\section*{Line-width roughness from two correlated edges}

\subsection*{1. Geometry and conventions}

A trench is etched into a low-$k$ dielectric and filled with copper. The sidewalls are taken as vertical, so the line is fixed by the positions of its two edges. The coordinate $y$ runs along the trench and $x$ across it. The edges are sampled at $N$ equally spaced sites $j=0,\dots,N-1$ along $y$:
\begin{equation}
x^{L}_j=-\frac{W}{2}+u_j,\qquad x^{R}_j=\frac{W}{2}+v_j .
\end{equation}
Conventions:
\begin{itemize}
\item Both displacements, $u$ and $v$, are positive towards $+x$. Positive $v$ widens the trench; positive $u$ narrows it.
\item The average is $\langle f\rangle=N^{-1}\sum_j f_j$, with divisor $N$.
\item The mean width $W$ and the origin of $x$ are chosen so that $\langle u\rangle=\langle v\rangle=0$. No tilt is subtracted.
\item Roughness means one root-mean-square (rms) deviation.
\end{itemize}
The edge roughnesses, taken as nonzero, and the zero-lag cross-correlation coefficient are
\begin{equation}
s_L=\sqrt{\langle u^2\rangle},\qquad s_R=\sqrt{\langle v^2\rangle},\qquad c=\frac{\langle uv\rangle}{s_Ls_R}.
\label{eq:def}
\end{equation}
Zero lag means that $u$ and $v$ are read at the same $y$. The local width and the position of the centre line are
\begin{equation}
w_j=W+\delta w_j,\qquad \delta w_j=v_j-u_j,\qquad m_j=\frac{u_j+v_j}{2}.
\label{eq:wm}
\end{equation}
Wanted: the width roughness $\sigma_w=\sqrt{\langle\delta w^2\rangle}$ and the centre-line roughness $\sigma_m=\sqrt{\langle m^2\rangle}$ for equal edges, $s_L=s_R=s$.

\subsection*{2. The smallest number of sites}

The condition of zero mean leaves each edge $N-1$ free coordinates.
\begin{itemize}
\item $N=1$: $u=v=0$. There is no roughness.
\item $N=2$: $u=\pm(s,-s)$ and $v=\pm(s,-s)$. Equal signs give $c=1$ and $\sigma_w=0$; opposite signs give $c=-1$ and $\sigma_w=2s$. No value of $c$ between these occurs.
\item $N=3$: each edge is a vector in a plane. Two vectors of equal length in a plane can enclose any angle, so $c$ can vary continuously.
\end{itemize}
Three sites are therefore the smallest model in which $\sigma_w$ can be followed as a function of $c$.

\subsection*{3. Three sites, one mode}

Put $\theta_j=2\pi j/3$ for $j=0,1,2$. The cube roots of unity obey $\sum_j e^{i\theta_j}=\sum_j e^{2i\theta_j}=0$. With the product formula for cosines this gives, for any phases $\beta$ and $\beta'$,
\begin{equation}
\langle\cos(\theta+\beta)\rangle=0,\qquad
\langle\cos(\theta+\beta)\cos(\theta+\beta')\rangle=\tfrac12\cos(\beta-\beta').
\label{eq:orth}
\end{equation}
Hence $\cos\theta_j$ and $\sin\theta_j$ are orthogonal and span the plane of zero-mean triples. Every such triple is a single Fourier mode $A\cos(\theta_j+\beta)$, of rms value $A/\sqrt2$ for $A\ge0$. Every pair of three-site edges with equal roughness $s$ can thus be written
\begin{equation}
u_j=\sqrt2\,s\cos\Bigl(\theta_j+\chi-\frac{\phi}{2}\Bigr),\qquad
v_j=\sqrt2\,s\cos\Bigl(\theta_j+\chi+\frac{\phi}{2}\Bigr).
\label{eq:model}
\end{equation}
Here $\chi$ is the common phase and $\phi$, with $-\pi\le\phi\le\pi$, is the phase of the right edge relative to the left.

\emph{Correlation.} By \eqref{eq:orth}, $\langle u^2\rangle=\langle v^2\rangle=s^2$ and $\langle uv\rangle=s^2\cos\phi$. So
\begin{equation}
c=\cos\phi .
\label{eq:c}
\end{equation}

\emph{Width and centre line.} Subtract and add the two cosines of \eqref{eq:model}:
\begin{equation}
\delta w_j=-2\sqrt2\,s\sin\frac{\phi}{2}\,\sin(\theta_j+\chi),\qquad
m_j=\sqrt2\,s\cos\frac{\phi}{2}\,\cos(\theta_j+\chi).
\label{eq:dw}
\end{equation}
By \eqref{eq:orth} the squares of $\sin(\theta_j+\chi)$ and $\cos(\theta_j+\chi)$ each average to $1/2$. The common phase drops out:
\begin{equation}
\sigma_w=2s\,\Bigl|\sin\frac{\phi}{2}\Bigr|,\qquad \sigma_m=s\cos\frac{\phi}{2}.
\label{eq:half}
\end{equation}

\emph{Result.} Eliminate $\phi$ with \eqref{eq:c} and the half-angle formulas $2\sin^2(\phi/2)=1-c$ and $2\cos^2(\phi/2)=1+c$:
\begin{equation}
\boxed{\;\sigma_w=s\sqrt{2(1-c)}\;}\qquad \sigma_m=s\sqrt{\frac{1+c}{2}} .
\label{eq:result}
\end{equation}
Three cases follow.
\begin{itemize}
\item $c=1$: $v_j=u_j$. The edges wiggle together, the line meanders with $\sigma_m=s$, and its width is constant.
\item $c=0$: the two edge variances add, and $\sigma_w=\sqrt2\,s$.
\item $c=-1$: $v_j=-u_j$. The centre line is straight and $\sigma_w=2s$.
\end{itemize}
The width is smoother than a single edge, $\sigma_w<s$, if and only if $c>1/2$.

\subsection*{4. Numbers}

Take a model trench with the assumed parameters $W=20$ nm, $s=1.5$ nm, $\phi=\pi/5$ and $\chi=\pi/4$. All numbers below belong to this model. Equations \eqref{eq:model} and \eqref{eq:wm} give the site values, in nm:
\begin{center}
\begin{tabular}{crrrr}
\hline
$j$ & $u_j$ & $v_j$ & $w_j$ & $m_j$\\
\hline
0 & $1.890$ & $0.963$ & $19.073$ & $1.427$\\
1 & $-1.779$ & $-2.118$ & $19.661$ & $-1.949$\\
2 & $-0.111$ & $1.155$ & $21.266$ & $0.522$\\
\hline
\end{tabular}
\end{center}
\emph{From the widths.} The rms deviation of the three $w_j$ from $W$ is $\sigma_w=0.927$ nm.

\emph{From the edges.} The columns $u_j$ and $v_j$ give $\langle u^2\rangle=\langle v^2\rangle=2.25$ nm$^2$ and $\langle uv\rangle=1.82$ nm$^2$, so $c=0.809$. Then \eqref{eq:result} gives $\sigma_w=0.927$ nm, the same value, and $\sigma_m=1.43$ nm.

Now vary $\phi$ at fixed $s$ and $\chi$. The third and fifth columns below come from \eqref{eq:result}; the fourth is the direct sum over the three sites.
\begin{center}
\begin{tabular}{ccccc}
\hline
$\phi$ & $c$ & $\sigma_w/s$ & $\sigma_w$ (nm) & $\sigma_m$ (nm)\\
\hline
$0$ & $1$ & $0$ & $0$ & $1.50$\\
$\pi/3$ & $1/2$ & $1$ & $1.50$ & $1.30$\\
$\pi/2$ & $0$ & $\sqrt2$ & $2.12$ & $1.06$\\
$2\pi/3$ & $-1/2$ & $\sqrt3$ & $2.60$ & $0.75$\\
$\pi$ & $-1$ & $2$ & $3.00$ & $0$\\
\hline
\end{tabular}
\end{center}
Each edge has the same roughness in every row. The edge roughness alone therefore does not determine the width roughness.

The width roughness falls from $2s$ at $c=-1$ to zero at $c=1$, most steeply as the edges approach full correlation, while the centre-line roughness rises from zero to $s$. Both curves show \eqref{eq:result} against $c$ at fixed $s=1.5$ nm. The curve of $\sigma_w$ drops below the roughness of a single edge, the horizontal line, at $c=1/2$.

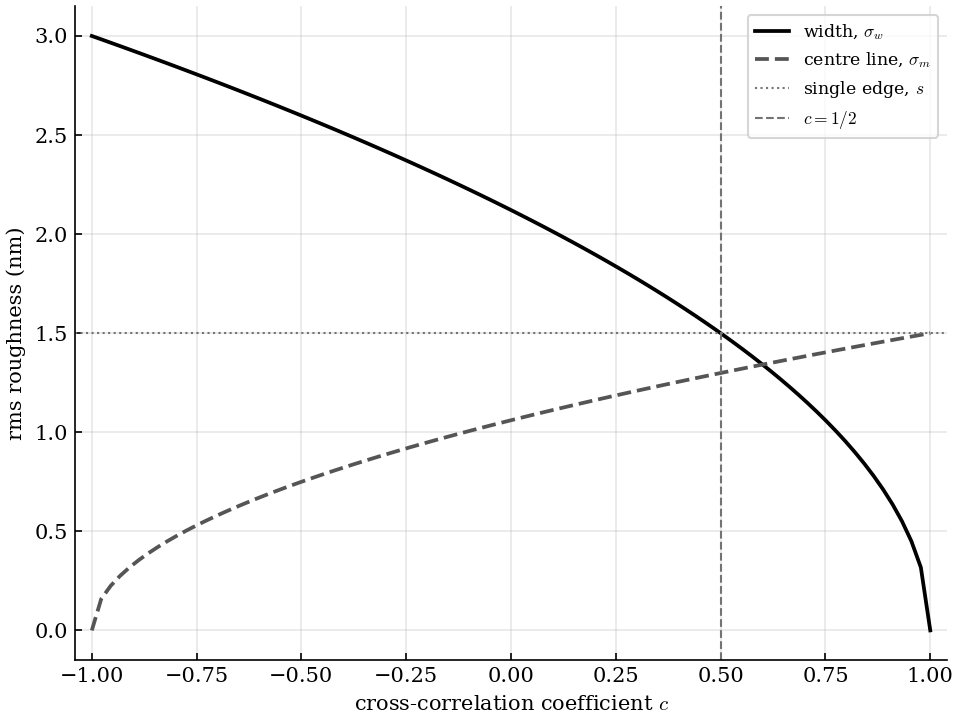

\subsection*{5. The general statement}

Let $\langle\cdot\rangle$ be any normalised average: over $N$ sites, over a length of line, or over an ensemble of lines. Premises: the same average is used for both edges, and $u$ and $v$ have zero means and finite, nonzero variances. No shape or probability distribution is assumed. Expand $(v-u)^2$ and $(u+v)^2/4$, average, and use \eqref{eq:def}:
\begin{equation}
\sigma_w^2=s_L^2+s_R^2-2c\,s_Ls_R,\qquad
\sigma_m^2=\tfrac14\bigl(s_L^2+s_R^2+2c\,s_Ls_R\bigr).
\label{eq:gen}
\end{equation}
For $s_L=s_R=s$ this is \eqref{eq:result}. The Cauchy--Schwarz inequality gives $|c|\le1$, hence $0\le\sigma_w\le2s$.

\emph{Normal modes.} For equal edges the covariance matrix of $(u,v)$ is
\begin{equation}
K=s^2\begin{pmatrix}1&c\\ c&1\end{pmatrix},\qquad \lambda_\pm=s^2(1\pm c).
\end{equation}
The eigenvalue $\lambda_+$ belongs to the eigenvector $(1,1)/\sqrt2$, a sideways shift of the line, with coordinate $\sqrt2\,m$. The eigenvalue $\lambda_-$ belongs to $(-1,1)/\sqrt2$, a change of width, with coordinate $\delta w/\sqrt2$. Thus $\sigma_m^2=\lambda_+/2$ and $\sigma_w^2=2\lambda_-$. The trace of $K$ does not depend on $c$, which gives the sum rule
\begin{equation}
\sigma_w^2+4\sigma_m^2=4s^2 .
\end{equation}
The correlation divides a fixed total variance between width change and meander.

\emph{Unequal edges.} Rearrange \eqref{eq:gen}:
\begin{equation}
\sigma_w^2=(s_L-s_R)^2+2s_Ls_R(1-c).
\end{equation}
Both terms are non-negative. The width roughness vanishes if and only if $c=1$ and $s_L=s_R$. Fully correlated edges of unequal roughness leave $\sigma_w=|s_L-s_R|$.

\emph{Sign convention.} If each displacement is counted outward from the copper, $u$ is replaced by $-u$. The coefficient becomes $c_{\mathrm{out}}=-c$, and the result for equal edges reads $\sigma_w=s\sqrt{2(1+c_{\mathrm{out}})}$.

\subsection*{6. Model and general statement compared}

\emph{Why three sites suffice.} The average $\langle fg\rangle$ is an inner product. In it, two edges of equal roughness are vectors of length $s$ enclosing the angle $\arccos c$. However many sites there are, two vectors lie in one plane. The width roughness is the distance between their tips, a chord of a circle of radius $s$, and \eqref{eq:half} is the length of that chord. The choice $\phi=\arccos c$ in \eqref{eq:model} therefore reproduces $s$, $c$, $\sigma_w$ and $\sigma_m$ of any pair of equally rough edges.

\emph{Why the lag is zero.} Continue the three sites periodically and shift one edge by $l$ sites. By \eqref{eq:orth},
\begin{equation}
C(l)=\frac{\langle u_j\,v_{j+l}\rangle}{s^2}=\cos\Bigl(\phi+\frac{2\pi l}{3}\Bigr),\qquad c=C(0).
\end{equation}
For $\phi=2\pi/3$ one has $C(-1)=1$: the right edge is a copy of the left, displaced by one site along the trench. Yet $c=-1/2$ and $\sigma_w=\sqrt3\,s$. The width subtracts positions at the same $y$, so $C(0)$ enters \eqref{eq:result}, and the maximum of $C$ cannot take its place.

\emph{Several modes.} Let the edges be continuous and periodic with period $L$, and average over $y$. Let each be a sum of modes of the form \eqref{eq:model}, with $\theta_j$ replaced by $2\pi ny/L$ for $n=1,2,\dots$ Mode $n$ has the same rms value $s_n$ on both edges and the relative phase $\phi_n$. Different modes are orthogonal, so
\begin{equation}
s^2=\sum_n s_n^2,\qquad c=\frac{1}{s^2}\sum_n s_n^2\cos\phi_n,\qquad
\sigma_w^2=2\sum_n s_n^2\,(1-\cos\phi_n).
\end{equation}
Each mode contributes as one three-site model, and $c$ is the variance-weighted mean of the $\cos\phi_n$. Example, with the same $s$: assume that mode $n=1$ carries $3/4$ of the variance with $\phi_1=0$, and mode $n=4$ the rest with $\phi_4=\pi/2$. Then $c=3/4$ and $\sigma_w=1.06$ nm. All of this width roughness comes from the shorter wave.

\emph{Roughness added by an etch step.} Suppose that a step adds zero-mean displacements of rms value $r$ to both walls, uncorrelated with each other and with $u$ and $v$. For $|c|<1$, $u$ and $v$ already span the three-site plane, so this case needs the general statement. Each edge variance grows by $r^2$, while the covariance stays $cs^2$. After the step,
\begin{equation}
s_e^2=s^2+r^2,\qquad c_e=\frac{c\,s^2}{s^2+r^2},\qquad
\sigma_{w,e}^2=2s_e^2(1-c_e)=\sigma_w^2+2r^2 .
\end{equation}
Start from $s=1.5$ nm and $c=0.809$, and assume $r=0.5$ nm. Then $s_e=1.58$ nm, $c_e=0.728$ and $\sigma_{w,e}=1.17$ nm. The edge roughness rises by 5.4\,\% and the width roughness by 26\,\%.

\subsection*{7. Consequence for the copper line}

Premises: each site stands for a slice of length $L/N$, height $h$ and width $w_j>0$. The resistivity $\rho$ is uniform and independent of width. The current is spread evenly over the cross-section of each slice, and the slices add in series. Relative to the smooth line, with $R_0=\rho L/(hW)$, the resistance is then $R/R_0=\langle W/w\rangle$.

For three sites, \eqref{eq:dw} gives $w_j=W(1-az_j)$ with
\begin{equation}
z_j=\sin(\theta_j+\chi),\qquad a=\frac{2\sqrt2\,s}{W}\sin\frac{\phi}{2},\qquad \frac{a^2}{2}=\frac{\sigma_w^2}{W^2}.
\end{equation}
Take $|a|<1$, so that all widths are positive. The $z_j$ have sum $0$, sum of pair products $-3/4$, and product $-\tfrac14\sin3\chi$. Bringing the three fractions $1/(1-az_j)$ to a common denominator gives
\begin{equation}
\frac{R}{R_0}=\frac{1-\tfrac14a^2}{1-\tfrac34a^2+\tfrac14a^3\sin3\chi}
=1+\frac{2s^2(1-c)}{W^2}-\frac{a^3}{4}\sin3\chi+O(a^4).
\label{eq:R}
\end{equation}
The second-order term is fixed by $s$, $c$ and $W$; the third-order term also depends on the common phase.

For the trench with $\phi=\pi/5$ and $\chi=\pi/4$, the closed form in \eqref{eq:R} gives an excess resistance $R/R_0-1$ of 0.211\,\%, and the second-order term gives 0.215\,\%. For $\phi=\pi$ ($c=-1$) the second-order term is 2.25\,\%, while the closed form gives 2.15\,\% at $\chi=\pi/4$ and 2.51\,\% at $\chi=-\pi/4$. Two lines with equal $s$, $c$ and $\sigma_w$ can thus differ in resistance.

For any $N$, average the identity $W/w=1-\delta w/W+\delta w^2/(Ww)$. The linear term drops out, and $w$ lies between its smallest and largest values, so
\begin{equation}
\frac{2s^2(1-c)}{W\,w_{\max}}\;\le\;\frac{R}{R_0}-1\;\le\;\frac{2s^2(1-c)}{W\,w_{\min}} .
\end{equation}
For the tabulated widths these bounds are 0.202\,\% and 0.225\,\%. Within the slice model, two equally rough edges raise the resistance whenever $c<1$, and leave it at $R_0$ when they wiggle together.